# Fastest bead-up wavelength of a nanowire, from one mode

I want the wavelength at which a free metal cylinder of radius $R$ beads up fastest by surface diffusion, and the time in which a ripple of that wavelength grows. I take both from a model with one degree of freedom, the amplitude of a cosine ripple, and get its equation of motion from its surface energy and its dissipation. Then I linearise the full equation of the surface to compare the model with the general statement, and put in numbers for a model of a cobalt nanowire.

## 1. Premises and conventions

The wire is an infinitely long continuum of circular section at a uniform temperature $T$. It is free: no liner, cap or substrate touches it. It has no grain boundaries and carries neither elastic stress nor electric current. Its surface energy per unit area, $\gamma$, is the same for all orientations. I allow one transport path, diffusion along the surface, with an isotropic coefficient $D_s$, a number $\nu$ of mobile atoms per unit area and a fixed volume $\Omega$ per atom.

I write $\kappa$ for the sum of the two principal curvatures and count it positive on a convex body, so the undisturbed cylinder has $\kappa=1/R$. The Gibbs–Thomson relation gives the chemical potential of a surface atom as $\mu=\mu_0+\gamma\Omega\kappa$, with $\mu_0$ the value on a flat surface. With the Nernst–Einstein mobility $D_s/k_BT$, the flux of atoms is $-(\nu D_s/k_BT)\nabla_s\mu$, where $\nabla_s$ is the gradient along the surface. Multiplying by $\Omega$, I get the volume that crosses a line of unit length in the surface in unit time:

$$\mathbf j=-B\,\nabla_s\kappa,\qquad B=\frac{\nu D_s\gamma\Omega^2}{k_BT}. \tag{1}$$

The constant $B$ has the dimension of length to the fourth power over time. Conservation of volume makes the outward normal velocity of the surface

$$v_n=-\nabla_s\cdot\mathbf j=B\,\nabla_s^2\kappa. \tag{2}$$

I consider shapes that repeat along the axis $z$ with period $\lambda$, and I let $E$ be the surface energy per unit length of wire. A normal motion changes an area element at the rate $\kappa v_n\,dA$. I integrate over one period, insert (2), integrate by parts and use (1). The boundary terms cancel by periodicity, which leaves

$$\frac{dE}{dt}=\frac{\gamma}{\lambda}\int\kappa v_n\,dA=-\frac{\gamma}{B\lambda}\int|\mathbf j|^2\,dA\equiv-P. \tag{3}$$

Here $P$ is the power dissipated per unit length. For a surface of revolution $r(z,t)$ the flux runs along the meridians, and I count its magnitude $j$ positive towards increasing $z$. The volume balance of a thin slice is then

$$\frac{\partial}{\partial t}\left(\pi r^2\right)+\frac{\partial}{\partial z}\left(2\pi r j\right)=0. \tag{4}$$

Angle brackets will mean an average over one period, a dot a time derivative, and a subscript $z$ a derivative along the axis. The growth rate $\sigma$ belongs to the amplitude, which varies as $e^{\sigma t}$. For $\sigma>0$ I call $1/\sigma$ the growth time.

## 2. The one-mode model

### Shape

A moving shape needs at least one coordinate, so I give it one. I restrict the surface to

$$r(z,t)=r_0+a(t)\cos kz,\qquad k=\frac{2\pi}{\lambda}, \tag{5}$$

and assume $|a|\ll R$ and $k|a|\ll1$. The mean radius $r_0$ is tied to the amplitude by the volume. Since $\langle r^2\rangle=r_0^2+a^2/2$ must remain $R^2$,

$$r_0=\sqrt{R^2-\frac{a^2}{2}}=R-\frac{a^2}{4R}+O(a^4). \tag{6}$$

The dynamics of the model are defined in two steps. I take the flux that (4) demands for this shape, and I require the energy balance (3) to hold.

### Energy

The area per unit length is $2\pi\langle r\sqrt{1+r_z^2}\rangle$. I expand the root and use $\langle r_z^2\rangle=k^2a^2/2$. Odd powers of $a$ drop out, because reversing the sign of $a$ shifts the shape by half a period and leaves its area unchanged. This gives

$$E=2\pi\gamma\left(r_0+\frac{Rk^2a^2}{4}\right)+O(a^4).$$

With (6) inserted, the energy to second order is that of a spring:

$$E=2\pi\gamma R+\tfrac12Ka^2,\qquad K=\frac{\pi\gamma}{R}\left(k^2R^2-1\right). \tag{7}$$

The positive term in the stiffness $K$ is the area added by tilting the surface. The negative term is the area removed by the fall of the mean radius. Had I held $r_0$ at $R$, the negative term would be missing and every ripple would cost energy, so the volume constraint is what makes the instability. The stiffness is negative for $kR<1$, that is, for wavelengths longer than the circumference $2\pi R$.

### Dissipation

To first order in $a$, the balance (4) reads $\dot a\cos kz+j_z=0$. This fixes $j$ up to a constant. By (1) the flux is the derivative of a periodic curvature, so its mean vanishes and the constant is zero:

$$j=-\frac{\dot a}{k}\sin kz. \tag{8}$$

For a growing ripple this flux runs from each neck to the two neighbouring crests. It is already of first order, so in (3) I can take the area element of the undisturbed cylinder. Then

$$P=\frac{2\pi R\gamma}{B}\langle j^2\rangle=\zeta\dot a^2,\qquad \zeta=\frac{\pi\gamma R}{Bk^2}. \tag{9}$$

The friction coefficient $\zeta$ rises as the square of the wavelength. At a given $\dot a$ a longer ripple has more volume to move through each section between neck and crest, and the dissipation is quadratic in the flux.

### Equation of motion

With (7) and (9), the balance (3) becomes $Ka\dot a=-\zeta\dot a^2$. For a moving surface I divide by $\dot a$ and obtain $\zeta\dot a=-Ka$, the equation of an overdamped spring. Its solution from an initial amplitude $a_i$ is $a=a_ie^{\sigma t}$, with

$$\sigma(k)=-\frac{K}{\zeta}=Bk^2\left(\frac1{R^2}-k^2\right). \tag{10}$$

The factor in parentheses comes from the energy and decides the sign. The factor $Bk^2$ comes from the friction and sends the rate to zero at long wavelengths.

## 3. The fastest wavelength in closed form

I set $x=kR$ and complete the square in $x^2$:

$$\sigma=\frac{B}{R^4}\,x^2(1-x^2)=\frac{B}{R^4}\left[\frac14-\left(x^2-\frac12\right)^2\right]. \tag{11}$$

The bracket is largest where the square vanishes, at $x^2=1/2$. The fastest wavenumber, the fastest wavelength and the shortest growth time are therefore

$$k_m=\frac{1}{\sqrt2\,R},\qquad \lambda_m=2\sqrt2\,\pi R,\qquad \tau=\frac{1}{\sigma(k_m)}=\frac{4R^4}{B}. \tag{12}$$

The marginal wavelength, at which $\sigma$ changes sign, is $\lambda_c=2\pi R$, and $\lambda_m=\sqrt2\,\lambda_c$. Neither length contains $B$. Within the premises, the material and the temperature set the time scale of beading and leave its wavelength to the radius.

Equation (11) also tells me how sharply that wavelength is selected. Of two ripples that start with equal amplitudes, one at $x$ and one at the maximum, the first has after a time $t$ the relative amplitude

$$\exp\left[-4\left(x^2-\tfrac12\right)^2\frac{t}{\tau}\right].$$

For $t>\tau\ln2$ this ratio equals one half at the two points

$$x_\pm^2=\frac12\pm\frac12\sqrt{\frac{\tau\ln2}{t}}. \tag{13}$$

The width of the favoured band in $x^2$ thus shrinks as $t^{-1/2}$.

## 4. Comparison with the general statement

In the model I imposed the shape and satisfied the dynamics through a single integral, the energy balance. To see what that costs, I now let the surface be $r=R+u(z,\theta,t)$, with $\theta$ the angle around the axis and $u$ any smooth displacement that is small and has small slopes.

Let $\rho$ be the distance from the axis. To first order, the outward unit normal is the radial unit vector minus the gradient of $u$ along the cylinder. The curvature $\kappa$ is the divergence of this normal. The radial unit vector contributes $1/\rho$, which on the surface is $1/R-u/R^2$, and the gradient contributes $-\nabla^2u$. Hence

$$\kappa=\frac1R-\frac{u}{R^2}-\nabla^2u,\qquad \nabla^2=\frac{\partial^2}{\partial z^2}+\frac1{R^2}\frac{\partial^2}{\partial\theta^2}. \tag{14}$$

At this order $v_n=\partial u/\partial t$. The undisturbed curvature is uniform, so I may replace $\nabla_s^2$ in (2) by $\nabla^2$, and the equation of the surface becomes

$$\frac{\partial u}{\partial t}=-B\,\nabla^2\left(\frac{u}{R^2}+\nabla^2u\right). \tag{15}$$

Its coefficients are constant, so each Fourier mode $e^{ikz+im\theta}$, with $m$ an integer, evolves by itself. On such a mode $\nabla^2$ acts as multiplication by $-q^2$, and the rate is

$$\sigma_m(k)=Bq^2\left(\frac1{R^2}-q^2\right),\qquad q^2=k^2+\frac{m^2}{R^2}. \tag{16}$$

For $m=0$ this is (10), at every $k$. The agreement extends to the flux at each point. For $u=a\cos kz$, equations (1) and (14) give $j=Bk(k^2-1/R^2)\,a\sin kz$, which is (8) with $\dot a=\sigma a$. The model is exact at first order because the cosine is an eigenfunction of (15): a surface that starts with that shape keeps it, and my restriction removes no motion.

For $|m|\ge1$, I have $q^2\ge1/R^2$ and so $\sigma_m\le0$. The rate is zero for $|m|=1$ and $k=0$, which is a sideways shift of the whole wire, and negative for the other modes of this group. The modes that the model omits by being axisymmetric therefore contain no instability.

No rate in (16) exceeds $1/\tau$. By Parseval's theorem, the root-mean-square value of any periodic displacement obeying (15) then grows in a time $t$ by at most the factor $e^{t/\tau}$. The one-mode model at $k=k_m$ attains that bound.

## 5. Other shapes with one coordinate

Next I check whether a different shape would have done as well. I replace the cosine in (5) by a continuous, piecewise smooth, periodic function $f(z)$ of zero mean, and let $F$ be its antiderivative of zero mean. The steps of Section 2 give $r_0=R-a^2\langle f^2\rangle/2R$ and $j=-\dot aF$, and from these

$$E-2\pi\gamma R=\pi\gamma a^2\left(R\langle f_z^2\rangle-\frac{\langle f^2\rangle}{R}\right),\qquad P=\frac{2\pi R\gamma}{B}\langle F^2\rangle\,\dot a^2.$$

The energy balance yields the rate

$$\sigma_f=B\,\frac{\langle f^2\rangle/R^2-\langle f_z^2\rangle}{\langle F^2\rangle}. \tag{17}$$

Let the harmonic of $f$ at wavenumber $nk$ have amplitude $c_n$. It contributes $c_n^2/2$ to $\langle f^2\rangle$, $(nk)^2c_n^2/2$ to $\langle f_z^2\rangle$ and $c_n^2/[2(nk)^2]$ to $\langle F^2\rangle$. I can therefore rewrite (17) as

$$\sigma_f=\sum_{n\ge1}w_n\,\sigma(nk),\qquad w_n=\frac{c_n^2/n^2}{\sum_{l\ge1}c_l^2/l^2}. \tag{18}$$

The weights are non-negative and add up to one, so $\sigma_f$ is an average of the rates (10) and cannot exceed $1/\tau$. Equality requires all the weight to sit at $k_m$. Among these one-coordinate models, the sinusoid of wavelength $\lambda_m$ is thus the only one that reaches the shortest growth time.

As a concrete case I take two sites per period. The radius is $r_0+a$ at $z=0$ and $r_0-a$ at $z=\lambda/2$, and the sites are joined by cones. On the first half period $f=1-4z/\lambda$ and $F=z-2z^2/\lambda$. On the second half $f$ is the mirror image and $F$ the negative mirror image. The three averages are

$$\langle f^2\rangle=\frac13,\qquad\langle f_z^2\rangle=\frac{16}{\lambda^2},\qquad\langle F^2\rangle=\frac{\lambda^2}{120},$$

and (17) becomes

$$\sigma_f=\frac{40B}{\lambda^2}\left(\frac1{R^2}-\frac{48}{\lambda^2}\right). \tag{19}$$

This rate changes sign at $\lambda=4\sqrt3\,R$. It is a parabola in $1/\lambda^2$ with its maximum at $\lambda=4\sqrt6\,R$, where $\sigma_f=5B/24R^4$. The two-site model overestimates the fastest wavelength by the factor $2\sqrt3/\pi$, or 1.10, and the shortest growth time by the factor $6/5$.

Equation (18) accounts for the slower growth. The triangular wave has $c_n=8/\pi^2n^2$ for odd $n$ and no even harmonics, so $w_n$ is proportional to $n^{-6}$ and the fundamental has the weight 0.9986. At the two-site optimum the third harmonic has $3kR$ equal to 1.92, which exceeds one. That harmonic and all higher ones enter the average with negative rates.

## 6. The first term that the model omits

To put a size on the small-amplitude premise, I carry the axisymmetric equation to second order. In this section lengths are in units of $R$ and time is in units of $R^4/B$, so that $k=x$ and the linear rate is $s(x)=x^2(1-x^2)$. Equations (1) and (4), with the curvature of a surface of revolution, give

$$r\frac{\partial r}{\partial t}=\frac{\partial}{\partial z}\left(\frac{r\,\kappa_z}{\sqrt{1+r_z^2}}\right),\qquad \kappa=\frac{1}{r\sqrt{1+r_z^2}}-\frac{r_{zz}}{(1+r_z^2)^{3/2}}. \tag{20}$$

With $r=1+u$, the curvature to second order is $1-u-u_{zz}+u^2-u_z^2/2$. The square of a cosine contains a constant and a second harmonic, so I set

$$u=a\cos xz-\frac{a^2}{4}+b\cos2xz,$$

with $b$ of order $a^2$ and the constant taken from (6). Apart from a term independent of $z$, the curvature is

$$(x^2-1)\,a\cos xz+\left[(4x^2-1)\,b+\frac{2+x^2}{4}\,a^2\right]\cos2xz.$$

I insert this in (20) and compare harmonics. The constant terms cancel. The terms in $\cos xz$ give $\dot a=s(x)\,a$, so the rate (10) has no correction of first order in the amplitude. The terms in $\cos2xz$ give

$$\dot b+\tfrac12s(x)\,a^2=s(2x)\,b-x^2(2+x^2)\,a^2+s(x)\,a^2,$$

which simplifies to

$$\dot b=s(2x)\,b-\tfrac32\,x^2(1+x^2)\,a^2. \tag{21}$$

At the fastest wavelength $s(x)=1/4$ and $s(2x)=-2$, and (21) reads $\dot b=-2b-\tfrac98a^2$ with $a=a_ie^{t/4}$. I solve it from $b=0$ at $t=0$ and restore the units:

$$b=-\frac{9}{20}\,\frac{a^2}{R}\left(1-e^{-10t/\tau}\right). \tag{22}$$

Because $\cos2kz$ equals one at both crests and necks, the negative $b$ lowers the crests and deepens the necks. At this order the omitted harmonic is smaller than the retained one by a factor of at most $9|a|/20R$.

## 7. Numbers for a model cobalt wire

I take a wire of radius 10 nm at 500 °C, which is 773.15 K. For the metal I assume round model parameters: a surface energy of 2.5 J/m², an atomic volume of 0.01 nm³ and 20 mobile atoms per nm². I also assume $D_s=D_0e^{-E_a/k_BT}$, with an assumed prefactor $D_0$ of 10⁻⁷ m²/s and an assumed activation energy $E_a$ of 1.2 eV. The times and energies below belong to this model and are not properties of cobalt. The wavelengths follow from the radius and the premises of Section 1, without these parameters.

The diffusion coefficient comes out as 1510 nm²/s, and (1) gives a value of 705 nm⁴/s for $B$. The fastest wavelength is 88.9 nm. At that wavelength the stiffness (7) is −2.45 eV/nm³ and the friction coefficient (9) is 139 eV s/nm³. Their quotient $-\zeta/K$ is 56.7 s, and the general formula $4R^4/B$ gives 56.7 s.

| Description | Marginal wavelength (nm) | Fastest wavelength (nm) | Shortest growth time (s) |
|---|---|---|---|
| Two sites joined by cones, (19) | 69.3 | 98.0 | 68.0 |
| One cosine mode, (10) | 62.8 | 88.9 | 56.7 |
| All linear modes, (16) | 62.8 | 88.9 | 56.7 |

I now follow the fastest ripple from an assumed initial amplitude of 0.1 nm to an amplitude $a_1$ of 1 nm. This takes $t_1=\tau\ln(a_1/a_i)$, or 131 s. Over the same interval, (10) gives the following amplitude factors for ripples of other wavelengths.

| $\lambda$ (nm) | $kR$ | $\sigma$ (1/s) | $e^{\sigma t_1}$ |
|---|---|---|---|
| 50 | 1.26 | −0.0645 | 2.20 × 10⁻⁴ |
| 70 | 0.898 | 0.0110 | 4.23 |
| 88.9 | 0.707 | 0.0176 | 10 |
| 120 | 0.524 | 0.0140 | 6.25 |
| 300 | 0.209 | 0.00296 | 1.47 |

The first ripple is shorter than the circumference and decays, while the others grow. By (13), every wavelength between 71.4 nm and 132 nm has gained at least half as large a factor as the fastest one by the time $t_1$.

A lopsided peak, steep towards short wavelengths and gentle towards long ones, marks both curves of $\sigma$ against $\lambda$, drawn for $R$ = 10 nm and $B$ = 705 nm⁴/s. The cosine rate (10) crosses zero at $\lambda_c$ = 62.8 nm and reaches its maximum of 0.0176 s⁻¹ at $\lambda_m$ = 88.9 nm. The two-site rate (19) has a lower maximum, at 98.0 nm, and nearly coincides with the cosine rate at long wavelengths.

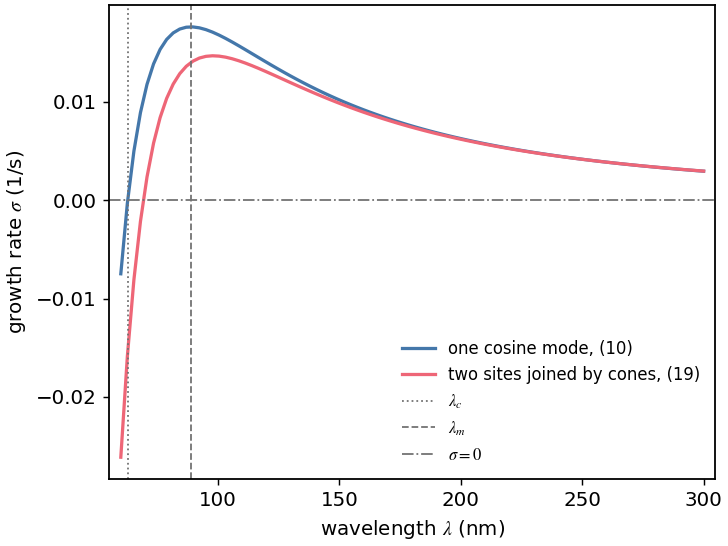

At the amplitude $a_1$ I have two checks on the expansion. The quadratic energy (7) lies below that of the straight cylinder by 108.9 eV per wavelength, whereas integrating the unexpanded area of the shape (5), with the square root in (6), gives 109.5 eV. The second harmonic (22) has the amplitude −0.0450 nm, whose magnitude is 4.5 percent of $a_1$.

Finally I ask what would keep every linear mode from growing by more than a factor $e$ during an anneal of duration $t_a$, taken as 3600 s. By the bound in Section 4 the condition is $\tau\ge t_a$, or $B\le4R^4/t_a$. With the assumed diffusivity, the radius would have to be at least $R\,(t_a/\tau)^{1/4}$, which is 28.2 nm. At the original radius, and with the other parameters fixed, the activation energy would have to rise by at least $k_BT\ln(t_a/\tau)$, which is 0.277 eV. That rise slows every mode by the same factor and leaves the fastest wavelength at 88.9 nm.

## 8. Result and range

For a free, unstressed cylinder with isotropic surface energy, evolving by isotropic surface diffusion at uniform temperature, one cosine mode at fixed volume gives the axisymmetric growth rate of the full linearised equation:

$$\sigma=Bk^2\left(\frac1{R^2}-k^2\right),\qquad\lambda_m=2\sqrt2\,\pi R,\qquad\tau=\frac{4R^4}{B}.$$

These expressions hold to first order in a displacement that is small compared with $R$ and has small slopes. In that range $\tau$ is the time in which the fastest ripple grows by a factor $e$, and no other mode, axisymmetric or not, grows faster.